# The many-body potential of mean force and its state dependence

## Premises

I take $N$ identical, classical, rigid homonuclear diatomic molecules in a periodic cube of volume $V$, in the canonical ensemble at temperature $T$, with $\beta=1/kT$. Molecule $I$ has bond length $\ell$ and unit axis $\mathbf n_I$, and its atoms sit at $\mathbf r_{I\pm}=\mathbf R_I\pm\ell\,\mathbf n_I/2$. The mapping $M$ sends the atomic configuration $r$ to the centres of mass $R=(\mathbf R_1,\dots,\mathbf R_N)$:

$$(Mr)_I=\tfrac12(\mathbf r_{I+}+\mathbf r_{I-})=\mathbf R_I .$$

The potential energy $u(r;V)$ does not depend on temperature. It depends on $V$ through the periodic images. I assume that the integrals below converge and may be differentiated under the integral sign.

The configuration measure is $dr=dR\,dn$, where $dn=\prod_I d\Omega_I/4\pi$ is normalised to one. The momentum integrals contribute $5NkT/2$ to the energy and nothing to the pressure. I leave them out, so the free energy $A$, energy $U$ and constant-volume heat capacity $C$ are configurational:

$$Z=\int dr\,e^{-\beta u},\quad A=-kT\ln Z,\quad U=\langle u\rangle,\quad C=\frac{\partial U}{\partial T},\quad P=-\frac{\partial A}{\partial V}.$$

## Consistency fixes W up to a function of state

The probability density of the centres in the atomic model is

$$p(R)=\frac{z(R)}{Z},\qquad z(R)=\int dr\,e^{-\beta u}\,\delta(Mr-R)=\int dn\,e^{-\beta u(R,n)} .$$

I call a coarse-grained potential $W$ consistent if its normalised Boltzmann factor equals $p(R)$ at every $R$. Then $e^{-\beta W}/z$ is independent of $R$, and taking the logarithm gives

$$W(R;\beta,V)=-kT\ln\int dr\,e^{-\beta u}\,\delta(Mr-R)+c(\beta,V).\tag{1}$$

Conversely, every function of this form is consistent, because $c$ cancels on normalisation. Unless I say otherwise I choose $c=0$. With that choice

$$\int dR\,e^{-\beta W}=Z,\tag{2}$$

so $W$ reproduces the free energy as well as the distribution.

At fixed centres the orientations have the conditional density

$$p(n|R)=\frac{e^{-\beta u}}{z(R)}=e^{\beta(W-u)} .$$

I write $\langle\cdot\rangle_R$ for averages over it. Since the joint density is $p(R)\,p(n|R)$, averaging $\langle X\rangle_R$ over $p(R)$ gives the full average $\langle X\rangle$.

For any variable $\lambda$ on which $\beta u$ depends, differentiating $\beta W=-\ln z$ gives

$$\frac{\partial(\beta W)}{\partial\lambda}=\frac1z\int dn\,\frac{\partial(\beta u)}{\partial\lambda}\,e^{-\beta u}=\left\langle\frac{\partial(\beta u)}{\partial\lambda}\right\rangle_R .\tag{3}$$

I apply this with $\lambda$ a centre coordinate, the inverse temperature and the volume.

## Force

Moving $\mathbf R_I$ at fixed orientations translates both atoms of molecule $I$ equally. Hence $-\nabla_Iu=\mathbf f_{I+}+\mathbf f_{I-}$, the sum of the forces on those atoms, and (3) gives

$$\mathbf F_I\equiv-\nabla_IW=\langle\mathbf f_{I+}+\mathbf f_{I-}\rangle_R .\tag{4}$$

The coarse-grained force is the conditional mean of the total force on the molecule.

## Energy

With $\lambda=\beta$, and because $u$ is independent of $\beta$,

$$E_W(R)\equiv\langle u\rangle_R=\frac{\partial(\beta W)}{\partial\beta}=W-T\frac{\partial W}{\partial T}.\tag{5}$$

I define $S_W=-\partial W/\partial T$, so that $W=E_W-TS_W$. Averaging $\ln p(n|R)=\beta(W-u)$ at fixed $R$ identifies this quantity:

$$S_W=\frac{E_W-W}{T}=-k\int dn\,p(n|R)\ln p(n|R)\le0 .$$

The inequality follows from $p\ln p\ge p-1$ and the normalisation of both $p(n|R)$ and $dn$. Equality requires $p(n|R)=1$, which means that $u$ is independent of the orientations at that $R$. Thus $W$ is a free energy that contains the orientational entropy, and

$$U=\langle E_W\rangle=\langle W\rangle+T\langle S_W\rangle\le\langle W\rangle .\tag{6}$$

Reading $\langle W\rangle$ as the energy overestimates $U$ by $-T\langle S_W\rangle$.

## Heat capacity

In $U=\int dR\,p(R)E_W(R)$ both factors depend on temperature. From $\ln p=-\beta W-\ln Z$, equation (5) and $\partial\ln Z/\partial\beta=-U$, I get

$$\frac{\partial\ln p(R)}{\partial\beta}=-(E_W-U).$$

In the same way $\partial\ln p(n|R)/\partial\beta=-(u-E_W)$, and therefore

$$\frac{\partial E_W}{\partial\beta}=-\left(\langle u^2\rangle_R-E_W^2\right)\equiv-\operatorname{Var}(u|R).$$

Using $\partial/\partial T=-k\beta^2\,\partial/\partial\beta$ and adding the two contributions,

$$C=k\beta^2\operatorname{Var}(E_W)+k\beta^2\big\langle\operatorname{Var}(u|R)\big\rangle .\tag{7}$$

If I treated $W$ as a temperature-independent energy, the fluctuation formula would give $k\beta^2\operatorname{Var}(W)$. That expression has the variance of $W$ in place of that of $E_W$. It also lacks the second term of (7), the non-negative heat capacity of the orientations at fixed centres.

## Pressure

I put $\mathbf R_I=V^{1/3}\mathbf s_I$, so that the integration limits no longer depend on $V$. Equation (2) becomes $Z=V^N\int ds\,e^{-\beta W}$, and $P=kT\,\partial\ln Z/\partial V$ gives

$$P=\frac{NkT}{V}-\left\langle\left(\frac{\partial W}{\partial V}\right)_s\right\rangle .\tag{8}$$

By (3), $(\partial W/\partial V)_s$ is the conditional mean of $(\partial u/\partial V)_{s,n}$, so (8) equals the atomic pressure. The chain rule, with $(\partial\mathbf R_I/\partial V)_s=\tfrac{1}{3}\,\mathbf R_I/V$, splits it into

$$P=\frac{NkT}{V}+\frac{1}{3}\left\langle\sum_I\frac{\mathbf R_I\cdot\mathbf F_I}{V}\right\rangle-\left\langle\left(\frac{\partial W}{\partial V}\right)_R\right\rangle ,\tag{9}$$

where the $\mathbf R_I$ lie in the primary cell. For $c=0$ the last term comes from the motion of the periodic images.

So $W$ gives the right pressure provided its whole volume dependence is kept. Matching the distribution does not secure this. Any $c(\beta,V)$ leaves $p(R)$ and all the forces unchanged, yet it shifts the pressure computed from (8) by $-\partial c/\partial V$ and the energy computed from (5) by $\partial(\beta c)/\partial\beta$.

## An explicit W for a model of N₂

I assume a model in which each molecule is a hard sphere of diameter $\sigma$ carrying a linear point quadrupole $\Theta$ along its axis. The convention is $\Theta=\sum_iq_iz_i^2$ for charges $q_i$ at axial positions $z_i$, and I set $K=\Theta^2/4\pi\varepsilon_0$. I take the thermodynamic limit. The energy is

$$u=u_{\rm HS}(R)+\Phi,\qquad\Phi=\sum_{I<J}\phi_{IJ}.$$

Expanding Coulomb's law to second order in the axial positions on each molecule gives, at centre separation $R_{IJ}$,

$$\phi_{IJ}=\frac K4(\mathbf n_I\cdot\nabla)^2(\mathbf n_J\cdot\nabla)^2\frac1{R_{IJ}}=\frac{K}{5R_{IJ}^5}\sum_{\mu=1}^5d_\mu\,y_\mu(\mathbf n_I)\,y_\mu(\mathbf n_J).$$

Here $\nabla$ acts on the separation vector and $d=(6,-4,-4,1,1)$. With polar angle $\theta$ and azimuth $\psi$ about the line of centres, the five functions are

$$y_1=\tfrac{\sqrt5}{2}(3\cos^2\theta-1),\quad y_{2,3}=\sqrt{15}\,\sin\theta\cos\theta\,(\cos\psi,\sin\psi),\quad y_{4,5}=\tfrac{\sqrt{15}}2\sin^2\theta\,(\cos2\psi,\sin2\psi).$$

An overbar denotes the average over $dn$. These real spherical harmonics obey $\overline{y_\mu}=0$ and $\overline{y_\mu y_\nu}=\delta_{\mu\nu}$.

The hard cores depend on $R$ alone and factor out of $z$. Since $\overline\Phi=0$, the cumulant expansion of $\ln\overline{e^{-\beta\Phi}}$ gives

$$W=u_{\rm HS}-\frac\beta2\,\overline{\Phi^2}+\frac{\beta^2}6\,\overline{\Phi^3}+O(K^4).$$

A product of pair energies averages to zero if some molecule occurs in just one factor. In $\overline{\Phi^2}$ this leaves the squares of single pair terms. With $\sum_\mu d_\mu^2/25=14/5$, the second-order term is

$$w=-\frac75\,\beta K^2\sum_{I<J}R_{IJ}^{-10}.\tag{10}$$

In $\overline{\Phi^3}$ it leaves cubes of single pair terms and triangles, each triangle occurring in six orderings. A triple therefore contributes $w_3=\beta^2\,\overline{\phi_{12}\phi_{23}\phi_{13}}$. For three collinear centres the three pairs share one set of $y_\mu$, and $\sum_\mu d_\mu^3/125=18/25$ gives

$$w_3=\frac{18}{25}\,\frac{\beta^2K^3}{(R_{12}R_{23}R_{13})^5}.$$

This term is non-zero, yet it vanishes when any one molecule is taken far away, so it cannot be absorbed into the pair terms. Hence $W$ is a many-body function although $u$ is pairwise additive.

## Numerical illustration: the dense fluid

I now work to order $K^2$. At this order (2) gives $A=A_{\rm HS}+Na$, where $Na=\langle w\rangle_{\rm HS}$ is averaged in the hard-sphere fluid. Let $\rho=N/V$, $\eta=\pi\rho\sigma^3/6$ and $\epsilon=K/\sigma^5$, and let $g(x)$ be the hard-sphere pair distribution at separation $x\sigma$. Integrating (10) over pairs with the weight $2\pi\rho\sigma^3x^2g(x)\,dx$ per molecule,

$$a=-\frac{84}5\,\beta\epsilon^2\,\eta J(\eta),\qquad J=\int_1^\infty g(x)\,x^{-8}\,dx .$$

On non-overlapping configurations $W=w$, which is proportional to $\beta$, so (5) gives $E_W=2w$. The variances of $w$ and $2w$ are of order $K^4$, while $\operatorname{Var}(u|R)=\overline{\Phi^2}=-2w/\beta$. Equations (6) and (7) then give

$$\langle W\rangle=Na,\qquad U=2Na,\qquad C=-\frac{2Na}T .$$

Because the cores are not differentiable, I take the pressure directly from $-\partial A/\partial V$. Its quadrupolar part is

$$P_Q=\rho\eta\frac{\partial a}{\partial\eta}=-\frac{84}5\,\rho\beta\epsilon^2\,\eta\,(J+\eta J'),\qquad J'=\frac{dJ}{d\eta}.$$

For $g$ I assume the Percus–Yevick closure, whose solution by Wertheim is

$$G(t)=\int_1^\infty x\,g(x)\,e^{-tx}dx=\frac{t\,\Lambda(t)}{12\eta\,\Lambda(t)+D(t)\,e^t},$$

$$\Lambda=(1+\eta/2)\,t+1+2\eta,\qquad D=(1-\eta)^2t^3+6\eta(1-\eta)\,t^2+18\eta^2t-12\eta(1+2\eta).$$

Since $x^{-9}=\int_0^\infty t^8e^{-tx}dt/8!$, I obtain $J=\int_0^\infty t^8G(t)\,dt/8!$, which I evaluate by quadrature.

I assume the round parameters $\sigma$ = 0.35 nm and $|\Theta|$ = 5 × 10⁻⁴⁰ C m², so the results are those of the model. At $T$ = 150 K and $\eta$ = 0.4, the density is 17.8 nm⁻³ and $\beta\epsilon$ = 0.207. The quadrature gives $J$ = 0.309 and $J'$ = 0.626.

| Quantity, to order $K^2$ | From (6) and (7) | With $W$ used as an energy |
|---|---|---|
| Energy per molecule (meV) | −2.29 | −1.15 |
| Heat capacity per molecule from fluctuations, in units of $k$ | 0.177 | 0 |

The quadrupolar pressure is $P_Q$ = −5.92 MPa, and $W$ with $c=0$ reproduces it. If I instead set the mean of the potential to zero at each state, by choosing $c=-Na$, the distribution and the forces stay the same. The free energy becomes $A_{\rm HS}$, and the pressure comes out too high by 5.92 MPa.

To this order, $W$ with $c=0$ gives half the configurational energy when averaged and none of the configurational heat capacity through its fluctuations. It gives the quadrupolar pressure when the volume dependence fixed by (2) is retained.

The packing fraction $\eta$ is varied in the figure, which shows $U/N$ and $\langle W\rangle/N$ to order $K^2$ at $T$ = 150 K with the same $\sigma$ and $\Theta$. The gap between them is the orientational entropy term $-T\langle S_W\rangle/N$, which grows with density while their ratio stays at 2. Both bend downwards because packing raises $J$ above its dilute value $1/7$: at $\eta$ = 0.4 the energy is 2.2 times that on the straight line obtained with $g=1$.

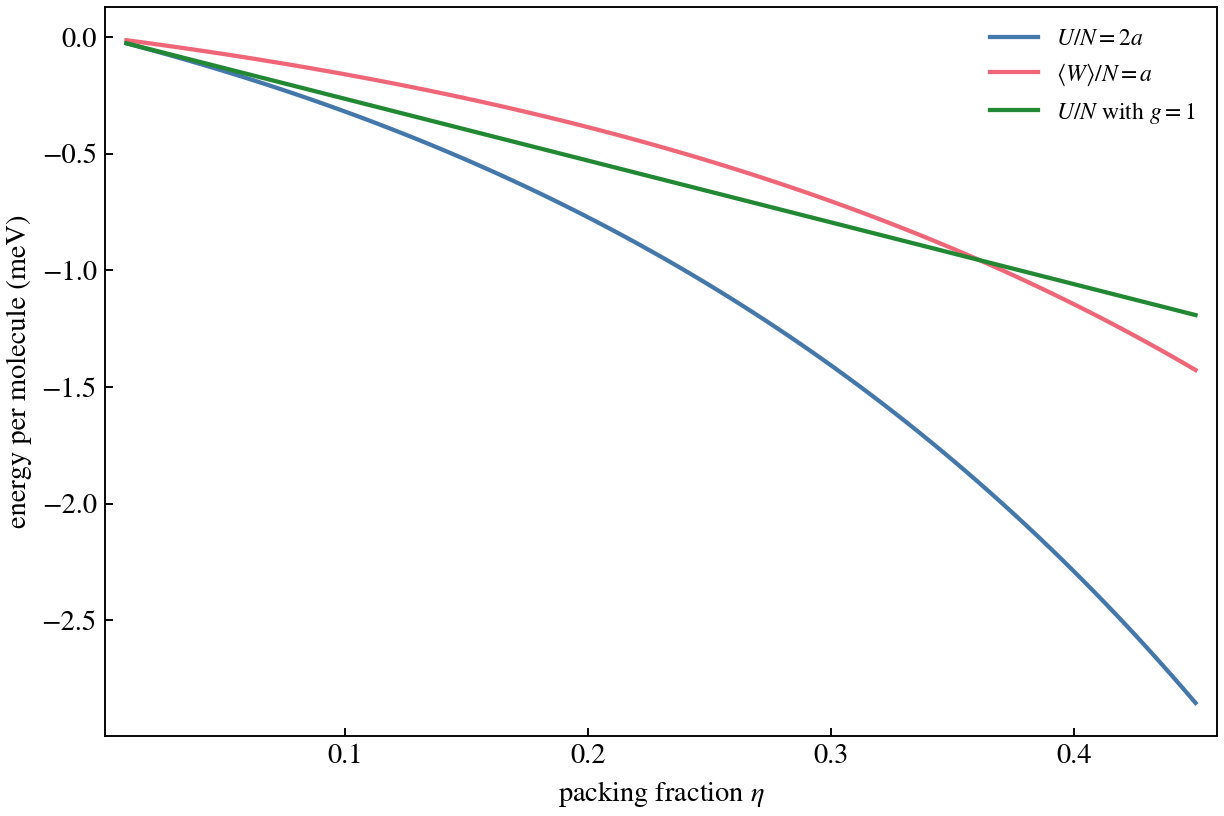

